\section*{Problem}

An itinerant ferromagnet without spin--orbit coupling has electron density $n$, band mass $m^*$, spin density $m_s=n_\uparrow-n_\downarrow$ and an exchange splitting $\Delta$ that is small compared with the Fermi energy $E_F$. Disorder and electron collisions relax its transverse spin current at the rate $1/\tau=1/\tau_{\rm dis}+1/\tau_{\rm ee}$. Show by two independent methods that a slowly moving spin texture of wave number $q$ has the Gilbert damping
\begin{equation}\label{eq:result}
\alpha(q)=\frac{\hbar\,n\,\tau\,q^2}{2m^*m_s\left[1+(\Delta\tau/\hbar)^2\right]} .
\end{equation}
Deduce that the magnon width grows as $q^4$, evaluate it for a model weak ferromagnet with the lattice constant of Ni$_3$Al, and state what each method assumes.

\section*{1. Model and conventions}

\paragraph{Hamiltonian.} The Kohn--Sham electrons have the one-particle Hamiltonian
\begin{equation}\label{eq:h}
h=\frac{p^2}{2m^*}+V(\mathbf r)-\frac{\Delta}{2}\sigma_z-\frac12\,\mathbf b(\mathbf r,t)\cdot\boldsymbol\sigma .
\end{equation}
Here $\boldsymbol\sigma$ is the vector of Pauli matrices, $V$ is a spin-independent random potential of zero mean, and $\mathbf b$ is a weak field perpendicular to $\hat{\mathbf z}$, measured in units of energy. Collisions between electrons come from a spin-independent pair potential whose mean-field effect is already counted in $\Delta$ and $m^*$.

The spin density is $m_s(\hat{\mathbf z}+\mathbf u)$, with $\mathbf u$ small and transverse; the angular momentum density is $\hbar/2$ times this vector. Every transverse vector is taken as a circular wave along $x$, for example
\begin{equation}\label{eq:wave}
u_x+iu_y=u\,e^{i(qx-\omega t)},\qquad b_x+ib_y=b\,e^{i(qx-\omega t)} .
\end{equation}
In this notation the operation $\hat{\mathbf z}\times$ is multiplication by $i$.

In the adiabatic local spin-density approximation the exchange--correlation field is parallel to the local spin density. Its magnitude is unchanged to first order in a transverse tilt, so
\begin{equation}\label{eq:xc}
b=b_{\rm ext}+\Delta\,u ,
\end{equation}
where $b_{\rm ext}$ is the applied field. We work in the range $\hbar\omega\ll\Delta$, $\hbar v_Fq\ll\Delta$ and $\hbar/\tau\ll E_F$, with $E_F=m^*v_F^2/2=\hbar^2k_F^2/2m^*$. The ratio $\eta=\Delta\tau/\hbar$ may have any value.

\paragraph{Definition of the damping.} For a wave of given $q$, the stiffness $D$, the damping $\alpha$ and a reactive coefficient $\beta$ are defined by the linearised Landau--Lifshitz--Gilbert equation
\begin{equation}\label{eq:llg}
\hbar(1+\beta)\,\partial_t\mathbf u=\hat{\mathbf z}\times\left(D\nabla^2\mathbf u+\mathbf b_{\rm ext}-\hbar\alpha\,\partial_t\mathbf u\right).
\end{equation}
With \eqref{eq:wave}, the transverse susceptibility $\chi=m_su/b_{\rm ext}$ therefore obeys
\begin{equation}\label{eq:def}
\frac{m_s}{\chi(q,\omega)}=Dq^2-\hbar\omega\,(1+\beta+i\alpha).
\end{equation}

\paragraph{Band sums.} Write $\sum_k$ for $\int d^3k/(2\pi)^3$, $\varepsilon_k=\hbar^2k^2/2m^*$ and $v_x=\hbar k_x/m^*$. The occupations $f_{k\uparrow}$ and $f_{k\downarrow}$ are step functions that end at $\varepsilon_k=E_{\uparrow,\downarrow}=E_F\pm\Delta/2$. One spin band filled to $E$ holds the density $\nu(E)=(2m^*E/\hbar^2)^{3/2}/6\pi^2$, and for it $m^*\sum_kv_x^2f_k=\frac25E\,\nu(E)=\int_0^E\nu\,dE'$. Both derivations need the density
\begin{equation}\label{eq:nstar}
n_*\equiv\frac{2m^*}{\Delta}\sum_kv_x^2\,(f_{k\uparrow}-f_{k\downarrow})
=\frac{2}{\Delta}\int_{E_\downarrow}^{E_\uparrow}\nu\,dE
=\frac{4\,(E_\uparrow n_\uparrow-E_\downarrow n_\downarrow)}{5\Delta}.
\end{equation}
Expanding $n_{\uparrow,\downarrow}=\nu(E_F\pm\Delta/2)$ in powers of $\Delta/E_F$ gives, to leading order,
\begin{equation}\label{eq:weak}
\frac{m_s}{n}=\frac{3\Delta}{4E_F},\qquad \frac{n-n_*}{n}=\frac{\Delta^2}{16E_F^2}.
\end{equation}

\section*{2. First derivation: Dyson equation with a spin-conserving kinetic equation}

\paragraph{Step 1: the Dyson equation.} The Kohn--Sham susceptibility is the response to the total field, $\chi_{\rm KS}=m_su/b$. Dividing \eqref{eq:xc} by $u$ gives the Dyson equation of time-dependent density functional theory in the transverse channel,
\begin{equation}\label{eq:dyson}
\frac{m_s}{\chi}=\frac{m_s}{\chi_{\rm KS}}-\Delta .
\end{equation}
The kernel $\Delta/m_s$ is real, so the damping is fixed by the imaginary part of $1/\chi_{\rm KS}$.

\paragraph{Step 2: the kinetic equation.} The field couples $|\mathbf k\uparrow\rangle$ to $|\mathbf k+\mathbf q\downarrow\rangle$ with the matrix element $-b/2$. Let $y_k$ be twice the amplitude of the corresponding element of the one-particle density matrix $\rho$, so that $\sum_ky_k=m_su$. The occupation difference and the energy of this transition are
\begin{equation}
\phi_k=f_{k\uparrow}-f_{k+q\downarrow},\qquad \xi_k=\Delta+\varepsilon_{k+q}-\varepsilon_k .
\end{equation}
For $\hbar v_Fq\ll\Delta$, $\xi_k$ is positive wherever $\phi_k\neq0$. We linearise $i\hbar\,\partial_t\rho=[h,\rho]$ and represent the scattering by a relaxation term:
\begin{equation}\label{eq:kin}
\hbar\omega\,y_k=\xi_ky_k-\phi_kb-\frac{i\hbar}{\tau}\left(y_k-y_k^{\rm le}\right).
\end{equation}
Disorder and collisions each supply such a term with the same local equilibrium $y_k^{\rm le}$, so their rates add to $1/\tau$.

The local equilibrium is the static response to an auxiliary field $\tilde b$, namely $y_k^{\rm le}=\phi_k\tilde b/\xi_k$. Scattering conserves spin, so the relaxation term must vanish when summed over $\mathbf k$. In terms of the collisionless susceptibility at complex frequency $z$,
\begin{equation}\label{eq:chi0}
\chi_0(q,z)=\sum_k\frac{\phi_k}{\xi_k-\hbar z},
\end{equation}
this condition reads $\tilde b=m_su/\chi_0(q,0)$.

\paragraph{Step 3: solution.} Put $z=\omega+i/\tau$. Equation \eqref{eq:kin} gives
\begin{equation}
y_k=\frac{\phi_kb}{\xi_k-\hbar z}-\frac{i\tilde b}{z\tau}\left(\frac{\phi_k}{\xi_k-\hbar z}-\frac{\phi_k}{\xi_k}\right),
\end{equation}
where $1/[\xi_k(\xi_k-\hbar z)]$ has been split into partial fractions. Summing over $\mathbf k$ and inserting $\tilde b$,
\begin{equation}
m_su=\chi_0(q,z)\,b-\frac{i\,m_su}{z\tau}\left[\frac{\chi_0(q,z)}{\chi_0(q,0)}-1\right].
\end{equation}
Divide by $m_su\,\chi_0(q,z)$ and use $i/(z\tau)=1-\omega/z$:
\begin{equation}\label{eq:cons}
\frac{1}{\chi_{\rm KS}}=\frac{1}{\chi_0(q,0)}+\frac{\omega}{z}\left[\frac{1}{\chi_0(q,z)}-\frac{1}{\chi_0(q,0)}\right].
\end{equation}
At $\omega=0$ this is real and independent of $\tau$, so a static texture is undamped. At small $\omega$ we have $\omega/z\to-i\omega\tau$, and comparison with \eqref{eq:def} and \eqref{eq:dyson} gives
\begin{equation}\label{eq:full}
\alpha(q)=\frac{m_s\tau}{\hbar}\left[\operatorname{Re}\frac{1}{\chi_0(q,i/\tau)}-\frac{1}{\chi_0(q,0)}\right].
\end{equation}

\paragraph{Step 4: expansion in $q$.} Shift $\mathbf k+\mathbf q\to\mathbf k$ in the spin-down part of \eqref{eq:chi0}. With $w=\Delta-\hbar z$ and $\varepsilon_q=\hbar^2q^2/2m^*$,
\begin{equation}
\chi_0=\sum_k\left[\frac{f_{k\uparrow}}{w+\hbar v_xq+\varepsilon_q}-\frac{f_{k\downarrow}}{w+\hbar v_xq-\varepsilon_q}\right].
\end{equation}
Expand both denominators about $w$. Terms odd in $v_x$ sum to zero. The terms linear in $\varepsilon_q$ add and give $-n\varepsilon_q/w^2$. By \eqref{eq:nstar}, $\sum_k(\hbar v_xq)^2(f_{k\uparrow}-f_{k\downarrow})=n_*\Delta\,\varepsilon_q$. Hence, up to terms of order $q^4$,
\begin{equation}\label{eq:exp}
\chi_0=\frac{m_s}{w}-\frac{n\varepsilon_q}{w^2}+\frac{n_*\Delta\,\varepsilon_q}{w^3},
\qquad
\frac{1}{\chi_0}=\frac{w}{m_s}+\frac{\varepsilon_q}{m_s^2}\left(n-\frac{n_*\Delta}{w}\right).
\end{equation}
Since $1/w-1/\Delta=\hbar z/(w\Delta)$, the bracket in \eqref{eq:cons} equals $-(\hbar z/m_s)\,[1+n_*\varepsilon_q/(m_sw)]$, and the factor $z$ cancels. The term $\Delta$ of $m_s/\chi_0(q,0)$ cancels against the kernel in \eqref{eq:dyson}, which leaves
\begin{equation}\label{eq:inv}
\frac{m_s}{\chi}=\frac{(n-n_*)\,\varepsilon_q}{m_s}-\hbar\omega\left[1+\frac{n_*\varepsilon_q}{m_s\,(\Delta-\hbar\omega-i\hbar/\tau)}\right].
\end{equation}

\paragraph{Step 5: the coefficients.} For $\hbar\omega\ll\Delta$ the last denominator becomes $\Delta-i\hbar/\tau$, whose inverse is $(\tau/\hbar)(\eta+i)/(1+\eta^2)$. Comparison with \eqref{eq:def} gives
\begin{equation}\label{eq:alpha}
\alpha=\frac{\hbar\,n_*\tau\,q^2}{2m^*m_s(1+\eta^2)},\qquad
\beta=\eta\,\alpha,\qquad
D=\frac{\hbar^2(n-n_*)}{2m^*m_s}.
\end{equation}
The stiffness is positive: $\nu(E)$ is convex, so the mean $n/2$ of its two end values exceeds its average $n_*/2$ over the interval in \eqref{eq:nstar}. By \eqref{eq:weak}, $n_*$ may be replaced by $n$ in $\alpha$ with a relative error $\Delta^2/16E_F^2$. This proves \eqref{eq:result}.

\paragraph{Step 6: the spin current.} The transverse angular momentum current along $x$ has the amplitude $Q=(\hbar/2)\sum_k(v_x+\hbar q/2m^*)\,y_k$. Summing \eqref{eq:kin} over $\mathbf k$ gives the continuity equation $2qQ=m_sb-(\Delta-\hbar\omega)\,m_su$. With \eqref{eq:xc} and \eqref{eq:def} this becomes $Q=(m_su/2q)\,[Dq^2-\hbar\omega(\beta+i\alpha)]$, or in vector form
\begin{equation}\label{eq:current}
\mathbf Q=-\frac{m_sD}{2}\,\hat{\mathbf z}\times\partial_x\mathbf u
-\sigma_\perp\left(\hat{\mathbf z}\times\partial_x\partial_t\mathbf u+\eta\,\partial_x\partial_t\mathbf u\right),
\end{equation}
with the transverse spin conductivity
\begin{equation}\label{eq:sigma}
\sigma_\perp=\frac{\hbar^2n_*\tau}{4m^*(1+\eta^2)},\qquad \alpha=\frac{\sigma_\perp q^2}{\hbar m_s/2}.
\end{equation}
The first term of \eqref{eq:current} is the equilibrium exchange current. The term in $\hat{\mathbf z}\times\partial_x\partial_t\mathbf u$ is the dissipative current, which flows when the texture is both nonuniform and moving.

\section*{3. Second derivation: golden rule and energy balance}

This route uses Section 1 and none of the equations of Section 2. It computes the power absorbed by the electrons and equates it to the power dissipated according to \eqref{eq:llg}.

\paragraph{Step 1: the Gilbert power.} The applied field has the energy density $-\frac12m_s\mathbf u\cdot\mathbf b_{\rm ext}$. In a steady state it therefore supplies the power per volume $W=\frac12m_s\,\mathbf b_{\rm ext}\cdot\partial_t\mathbf u=\frac12m_s\operatorname{Re}(-i\omega u\,b_{\rm ext}^*)$. Inserting $b_{\rm ext}=m_su/\chi$ from \eqref{eq:def}, the terms in $D$ and $\beta$ drop out:
\begin{equation}\label{eq:Wg}
W=\tfrac12\,\hbar m_s\,\alpha\,\omega^2|u|^2 .
\end{equation}
The exchange--correlation part of \eqref{eq:xc} does no work, because $\mathbf u\cdot\partial_t\mathbf u=0$ for a circular wave. Thus $W$ is also the power that the electrons absorb from the total field $b$.

\paragraph{Step 2: the absorbed power.} Let $H$ be the many-electron Hamiltonian at $b=0$ in a volume $\mathcal V$, including the splitting, the disorder and the pair potential. Its eigenstates $|l\rangle$ have energies $E_l$ and thermal weights $P_l$. With $\lambda_j=|\!\downarrow\rangle\langle\uparrow\!|$ acting on electron $j$, the perturbation is
\begin{equation}
H'=-\frac b2\,e^{-i\omega t}B+\text{h.c.},\qquad B=\sum_je^{iqx_j}\lambda_j .
\end{equation}
The term in $B$ drives $l\to l'$ with absorption of $\hbar\omega$, and its conjugate drives the reverse transition with emission. Fermi's golden rule gives the net power per volume
\begin{equation}\label{eq:gold}
W=\frac{2\pi}{\hbar}\,\hbar\omega\,\frac{|b|^2}{4\mathcal V}\sum_{ll'}(P_l-P_{l'})\,|B_{l'l}|^2\,\delta(E_{l'}-E_l-\hbar\omega).
\end{equation}

\paragraph{Step 3: spin conservation.} The disorder and the pair potential depend on positions and not on spins, so they commute with $B$. The splitting contributes $[-\frac12\Delta\sigma_z,\lambda]=\Delta\lambda$, and the kinetic energy contributes $[p^2/2m^*,e^{iqx}]=(\hbar q/2m^*)\{p_x,e^{iqx}\}$. Therefore
\begin{equation}\label{eq:ward}
[H,B]=\Delta\,B+\hbar q\,J,\qquad J=\sum_j\frac{\{p_{xj},e^{iqx_j}\}}{2m^*}\,\lambda_j ,
\end{equation}
where $J$ is the transverse spin-current operator. Between states with $E_{l'}-E_l=\hbar\omega$ this identity gives
\begin{equation}\label{eq:elem}
B_{l'l}=-\frac{\hbar q\,J_{l'l}}{\Delta-\hbar\omega}.
\end{equation}
The absorption thus carries a factor $q^2$, and at leading order all other factors may be evaluated at $q=0$.

At $q=0$ the total spin precesses about the field $\Delta\hat{\mathbf z}+\mathbf b$, unaffected by the spin-independent terms of $H$. The linearised precession equation is $-i\hbar\omega u=-i\Delta u+ib$, so $b=(\Delta-\hbar\omega)u$. This factor cancels the denominator of \eqref{eq:elem}, and \eqref{eq:gold} becomes
\begin{equation}\label{eq:WJ}
W=\frac{\pi\omega}{2}\,\hbar^2q^2|u|^2\,\frac{1}{\mathcal V}\sum_{ll'}(P_l-P_{l'})\,|J_{l'l}|^2\,\delta(E_{l'}-E_l-\hbar\omega).
\end{equation}

\paragraph{Step 4: a Kubo formula.} Define the relaxation function of the current at $q=0$, averaged over the disorder:
\begin{equation}\label{eq:C}
C(t)=\frac{1}{\mathcal V}\sum_{ll'}\frac{P_l-P_{l'}}{E_{l'}-E_l}\,|J_{l'l}|^2\,e^{-i(E_{l'}-E_l)t/\hbar}.
\end{equation}
Because $\operatorname{Re}\int_0^\infty e^{i(\omega-E/\hbar)t}dt=\pi\hbar\,\delta(E-\hbar\omega)$, the sum in \eqref{eq:WJ}, with its factor $1/\mathcal V$, equals $(\omega/\pi)\operatorname{Re}\int_0^\infty C(t)\,e^{i\omega t}dt$. Equating \eqref{eq:WJ} to \eqref{eq:Wg} and letting $\omega\to0$ gives
\begin{equation}\label{eq:kubo}
\alpha(q)=\frac{\hbar q^2}{m_s}\operatorname{Re}\int_0^\infty C(t)\,dt .
\end{equation}

\paragraph{Step 5: the relaxation function.} For $\hbar/\tau\ll E_F$ we evaluate the initial value with the unperturbed band states. There $J$ takes $|\mathbf k\uparrow\rangle$ to $|\mathbf k\downarrow\rangle$ with matrix element $v_x$ and energy change $\Delta$. The net weight of this transition is $f_{k\uparrow}(1-f_{k\downarrow})-f_{k\downarrow}(1-f_{k\uparrow})=f_{k\uparrow}-f_{k\downarrow}$, so
\begin{equation}\label{eq:C0}
C(0)=\frac1\Delta\sum_kv_x^2\,(f_{k\uparrow}-f_{k\downarrow})=\frac{n_*}{2m^*}.
\end{equation}
The time dependence is governed by the commutator of $H$ with $J$ at $q=0$:
\begin{equation}\label{eq:force}
[H,J]=\Delta\,J-\frac{i\hbar}{m^*}\Big[\sum_jF_j\lambda_j+\sum_{j<j'}F_{jj'}\,(\lambda_j-\lambda_{j'})\Big].
\end{equation}
Here $F_j=-\partial V/\partial x_j$ is the disorder force, and $F_{jj'}=-F_{j'j}$ is the $x$ component of the force of electron $j'$ on electron $j$. The first term makes the current precess at the frequency $\Delta/\hbar$. The pair forces cancel in the total momentum, but in \eqref{eq:force} they are weighted by $\lambda_j-\lambda_{j'}$ and survive. Electron collisions therefore change the transverse spin current although they conserve momentum and spin.

We take the two forces as weak and short-correlated, so that they make $C(t)$ decay exponentially at a rate quadratic in the force. At this order their cross term is linear in $V$ and vanishes in the disorder average. The two rates add to $1/\tau$, and
\begin{equation}\label{eq:decay}
C(t)=\frac{n_*}{2m^*}\,e^{-i\Delta t/\hbar-t/\tau},\qquad t\ge0 .
\end{equation}

\paragraph{Step 6: the damping.} Inserting \eqref{eq:decay} in \eqref{eq:kubo},
\begin{equation}
\alpha(q)=\frac{\hbar q^2}{m_s}\,\frac{n_*}{2m^*}\int_0^\infty e^{-t/\tau}\cos\frac{\Delta t}{\hbar}\,dt
=\frac{\hbar\,n_*\tau\,q^2}{2m^*m_s(1+\eta^2)} .
\end{equation}
This agrees with \eqref{eq:alpha}, and for $\Delta\ll E_F$ it is again \eqref{eq:result}.

\section*{4. The magnon width}

The magnon is the pole of $\chi$. By \eqref{eq:def} it lies at $\hbar\omega=Dq^2/(1+\beta+i\alpha)$. Both $\alpha$ and $\beta$ are of order $q^2$, so the half width at half maximum in energy, $\Gamma=-\operatorname{Im}\hbar\omega$, is to leading order
\begin{equation}\label{eq:width}
\Gamma=\alpha(q)\,Dq^2=\frac{\hbar\,n_*\tau\,D}{2m^*m_s(1+\eta^2)}\,q^4 .
\end{equation}
The terms omitted from $m_s/\chi$ do not alter this coefficient. The static $q^4$ term is real, and the terms in $\omega q^4$ and $\omega^2q^2$ are of order $q^6$ at the pole.

For a weak ferromagnet, \eqref{eq:weak} reduces these expressions to
\begin{equation}\label{eq:limit}
\alpha=\frac13\left(\frac{\hbar v_Fq}{\Delta}\right)^2\frac{\eta}{1+\eta^2},\qquad
D=\frac{\Delta}{12k_F^2},\qquad
\Gamma=\frac{\hbar^3\tau\,q^4}{36\,m^{*2}(1+\eta^2)} .
\end{equation}
At fixed $\Delta$ and $q$ the damping is proportional to $\tau$ for $\eta\ll1$ and to $1/\tau$ for $\eta\gg1$. Its maximum, at $\eta=1$, is $(\hbar v_Fq/\Delta)^2/6$, so $\Gamma\ll Dq^2$ throughout the assumed range. For $\eta\ll1$ the width is independent of $\Delta$, because $\alpha\propto1/\Delta$ and $D\propto\Delta$. Finally, $Dq^2/\Delta=q^2/12k_F^2\ll1$, so the magnon satisfies the premise $\hbar\omega\ll\Delta$.

\paragraph{Numerical example.} The cubic cell of L1$_2$ Ni$_3$Al has the edge $a=$ 3.572 \AA{} (compiled value from ``Tensorial elastic properties and stability of \ldots'', temperature not stated). The other parameters are assumed: 1 itinerant electron per cell, a polarisation $m_s/n$ of 0.1, a band mass of 4 electron masses, $\tau_{\rm dis}=$ 30 fs and $\tau_{\rm ee}=$ 60 fs. The results are those of this model and not of the compound.

The density is $n=$ 21.9 nm$^{-3}$. Inverting $n_{\uparrow,\downarrow}=\nu(E_{\uparrow,\downarrow})$ gives $E_F=$ 714 meV and $\Delta=$ 95.3 meV, and \eqref{eq:nstar} gives $n_*/n=$ 0.9989. The combined relaxation time is $\tau=$ 20 fs, so $\hbar/(\tau E_F)=$ 0.046 and $\eta=$ 2.90. Since $\eta>1$, a small increase of either scattering rate raises the damping. Equations \eqref{eq:alpha} and \eqref{eq:width} give $D=$ 10.6 meV\,\AA$^2$ and the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$q$ (nm$^{-1}$) & $\hbar v_Fq/\Delta$ & $10^3\alpha$ & $Dq^2$ ($\mu$eV) & $\Gamma$ (neV)\\
\hline
0.025 & 0.0432 & 0.192 & 0.0663 & 0.0128\\
0.05 & 0.0865 & 0.770 & 0.265 & 0.204\\
0.1 & 0.173 & 3.08 & 1.06 & 3.27\\
\hline
\end{tabular}
\end{center}

Each doubling of $q$ multiplies $\alpha$ by 4 and $\Gamma$ by 16. Evaluating \eqref{eq:full} by quadrature, without expansion in $q$, gives 1.002 times the tabulated damping in the first row and 1.037 times that in the last.

The damping rises with $\tau$, peaks at $\tau=\hbar/\Delta=$ 6.9 fs for every $q$, and then falls as $1/\tau$; the model, with $\tau=$ 20 fs, lies on the falling side. The curves show \eqref{eq:alpha} for the three tabulated wave numbers at fixed $n$, $m_s$, $m^*$ and $\Delta=$ 95.3 meV, together with the unexpanded result \eqref{eq:full} for the largest $q$. At the shortest times plotted the premise $\hbar/\tau\ll E_F$ is only marginally met.

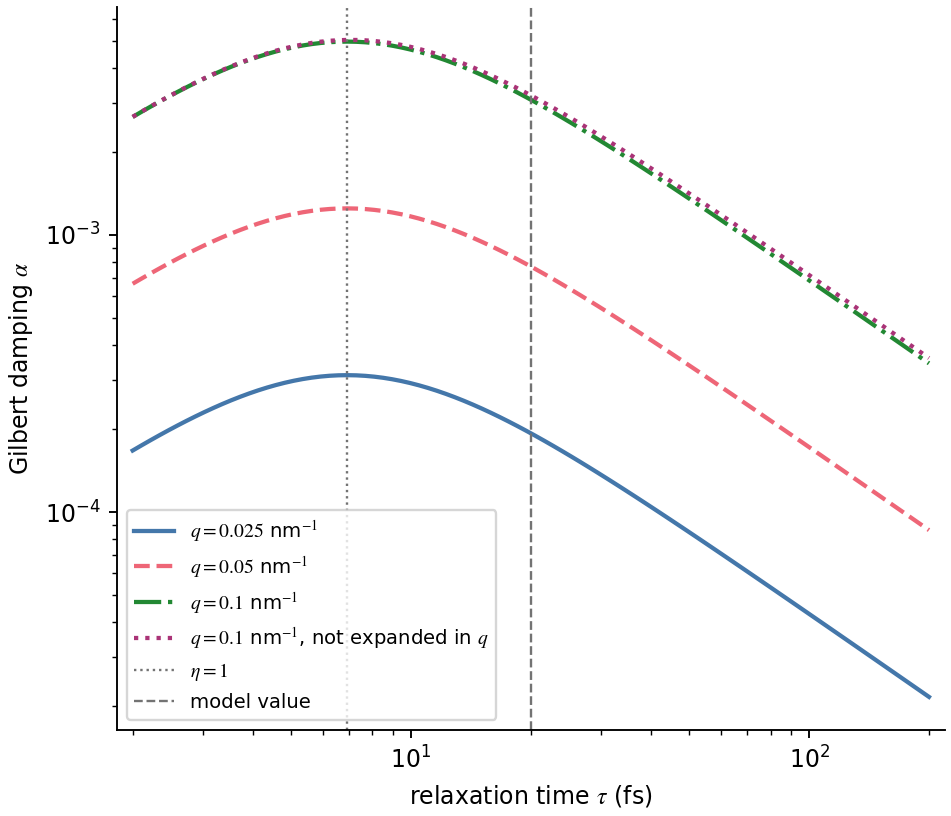

\section*{5. What each route assumes}

\paragraph{Both routes.}
\begin{enumerate}
\item There is no spin--orbit coupling, and all scattering is independent of spin. This premise fixes $\tilde b$ in the first route and gives \eqref{eq:ward} in the second; in both it makes $\alpha$ vanish at $q=0$.
\item The exchange--correlation field is local, instantaneous and parallel to the spin density. The magnon is then gapless, and the spin current precesses at $\Delta/\hbar$.
\item The electrons occupy one parabolic band with both spin directions partly filled. They are degenerate, and $\hbar/\tau\ll E_F$, so that band sums are taken with step functions.
\item The tilt is small, $\hbar\omega\ll\Delta$ and $\hbar v_Fq\ll\Delta$. The further condition $\Delta\ll E_F$ is used to replace $n_*$ by $n$ and to obtain \eqref{eq:limit}.
\item The times $\tau_{\rm dis}$ and $\tau_{\rm ee}$ are parameters, independent of $q$ and $\omega$ in this range.
\end{enumerate}

\paragraph{The first route} assumes a closed equation for the one-particle density matrix, in which every element $y_k$ relaxes at the same rate towards a local equilibrium with the same spin density. The result depends on this choice of equilibrium. With $y_k^{\rm le}=0$ one would find $\chi_{\rm KS}=\chi_0(q,\omega+i/\tau)$ and hence $m_s/\chi=-\hbar(\omega+i/\tau)$ at $q=0$. A uniform rotation would then decay at the rate $1/\tau$, contrary to spin conservation. With the conserving term, the route yields the whole complex susceptibility, and with it $D$, $\beta$ and the current \eqref{eq:current}.

\paragraph{The second route} assumes a thermal initial state, a continuous spectrum to which the golden rule applies, and a current relaxation function that has a regular limit at $q\to0$ and a finite time integral. These premises give \eqref{eq:kubo}, and so the factor $q^2$, without a kinetic equation. The factor $\tau/(1+\eta^2)$ requires in addition the exponential decay \eqref{eq:decay}, with the precession frequency unshifted by scattering. The energy balance determines neither $D$ nor $\beta$, so this route obtains the $q^4$ width by taking the stiffness in \eqref{eq:llg} as given and $\beta\to0$ for $q\to0$.

\paragraph{Relation between the premises.} Set $q=0$ and $b=0$ in \eqref{eq:kin}, multiply by $v_x$ and sum over $\mathbf k$. The local equilibrium is even in $\mathbf k$ and drops out, leaving $\partial_tQ=-(i\Delta/\hbar+1/\tau)\,Q$. This is the decay law \eqref{eq:decay}. The first route thus imposes on every element of the density matrix the relaxation that the second imposes on the current alone, and $\tau$ is the same transverse spin-current relaxation time in both.